\section*{Does the chlorine stay put?}

\textbf{Student:} Your dose law for Cl$_2$ on GaN at the bottom of a via assumes that chlorine never leaves. Where does that enter?

\textbf{Lecturer:} In the site balance. Take a straight via with inert, diffusely reflecting walls, molecular flow and a cosine-distributed mouth flux $F$. Let $K$ be the probability that an entering molecule reaches the bottom. Coverage $\theta$ is uniform, and departures from the bottom are taken as uniform and cosine-distributed. Mouth and bottom have equal areas, so by reciprocity each departure reaches the mouth with probability $K$. A molecule striking the bottom sticks with probability $S=s(1-\theta)$. Summing over returns gives the captured fraction
\begin{equation}
P=\sum_{j=0}^{\infty}KS\,[(1-S)(1-K)]^j=\frac{KS}{S+K-SK}.
\end{equation}
Let $n$ be the number of Cl$_2$ molecules held per area at $\theta=1$, and neglect the gas stored in the via. If nothing desorbs, $n\,d\theta/dt=FP$. Integration from $\theta=0$ gives
\begin{equation}
-\ln(1-\theta)+c\,\theta=\frac{sFt_0}{n},\qquad c=s\left(\frac1K-1\right).
\end{equation}

\textbf{Student:} Now let chlorine desorb. Surely the via catches it again?

\textbf{Lecturer:} Some of it. Let Cl$_2$ desorb at the rate $nk\theta$ per area. A desorbed molecule escapes with probability
\begin{equation}
E=\sum_{j=0}^{\infty}K\,[(1-S)(1-K)]^j=\frac{K}{S+K-SK}.
\end{equation}
The balance becomes
\begin{equation}
n\frac{d\theta}{dt}=FP-nk\theta E=\frac{K\,(FS-nk\theta)}{S+K-SK}.
\end{equation}
The via slows uptake and loss by the same factor. With $\varepsilon=nk/(sF)$,
\begin{equation}
\frac{sF}{n}\,dt=\frac{1+c(1-\theta)}{1-\theta-\varepsilon\theta}\,d\theta .
\end{equation}
Expanding to first order in $\varepsilon$ and integrating, the extra time $\Delta t$ to reach the same $\theta$ is
\begin{equation}
\frac{sF\,\Delta t}{n}=\varepsilon\left\{\frac{\theta}{1-\theta}+\ln(1-\theta)+c\,[-\ln(1-\theta)-\theta]\right\}.
\end{equation}

\textbf{Student:} Give me a size, not a symbol.

\textbf{Lecturer:} Take a mouth flux of 500~nm$^{-2}$\,s$^{-1}$ and a target $\theta=0.95$. I assume $s=0.2$, $K=0.5$ for the shallow via, $n=10$~nm$^{-2}$ and $k=0.1$~s$^{-1}$. The result therefore belongs to this model, not to GaN as a material. Then $\varepsilon=0.0100$, and
\begin{equation}
t_0=0.319\ \mathrm{s},\qquad \Delta t=0.0164\ \mathrm{s}.
\end{equation}
The correction is 5.15\,\% of the exposure time.

\textbf{Student:} With $\varepsilon$ that small, why isn't the correction equally small?

\textbf{Lecturer:} Because the expansion compares $\varepsilon\theta$ with the empty fraction $1-\theta$. At the target their ratio is 0.190. Integrating the full balance adds 0.0183~s instead of the first-order 0.0164~s.

The first-order delay falls further and further below the full one as the target coverage rises. The figure shows both values of $\Delta t$ against the target $\theta$, with $F=500$~nm$^{-2}$\,s$^{-1}$, $s=0.2$, $K=0.5$, $n=10$~nm$^{-2}$ and $k=0.1$~s$^{-1}$ held fixed; the vertical line marks our target, $\theta=0.95$.

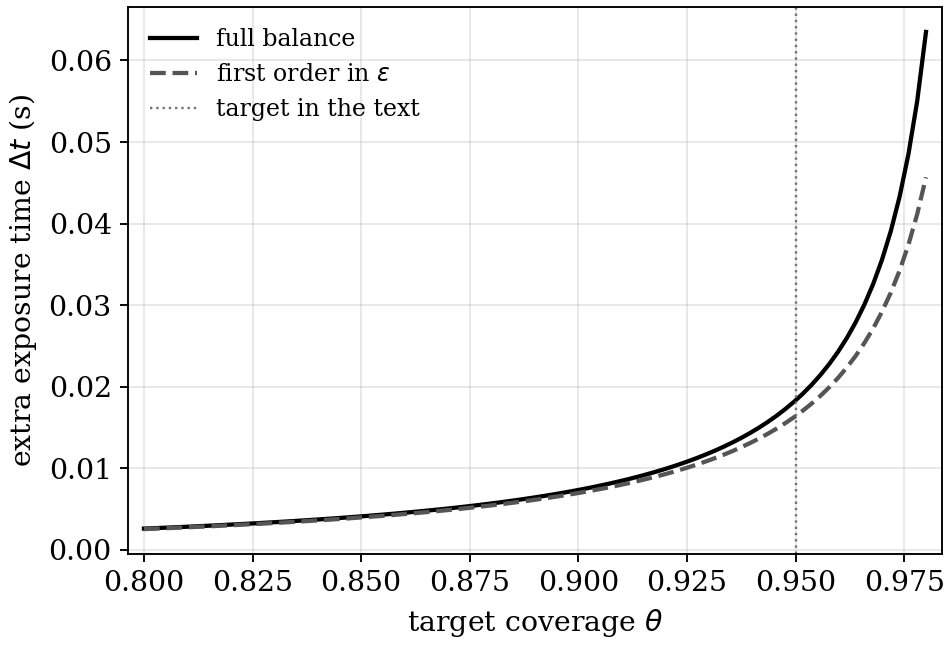

\textbf{Student:} And a deeper via? Recapture should help.

\textbf{Lecturer:} In relative terms, it does here. At fixed $s$, $F$, $n$, $k$ and target, $\Delta t/t_0$ falls from 5.34\,\% at $K=1$ towards 2.15\,\% as $K\to0$. The absolute delay grows, because $c$ grows and $-\ln(1-\theta)>\theta$ for $0<\theta<1$.

\textbf{Student:} So can I just wait longer in a deep via?

\textbf{Lecturer:} Up to a ceiling. Setting $FS=nk\theta$ gives
\begin{equation}
\theta_\infty=\frac{1}{1+\varepsilon},
\end{equation}
which is 0.990 here. $K$ has cancelled, so the final coverage is still independent of aspect ratio, but it is no longer complete. Since $\varepsilon$ contains $F$ without $t$, equal doses $Ft$ delivered at different fluxes no longer guarantee equal coverage.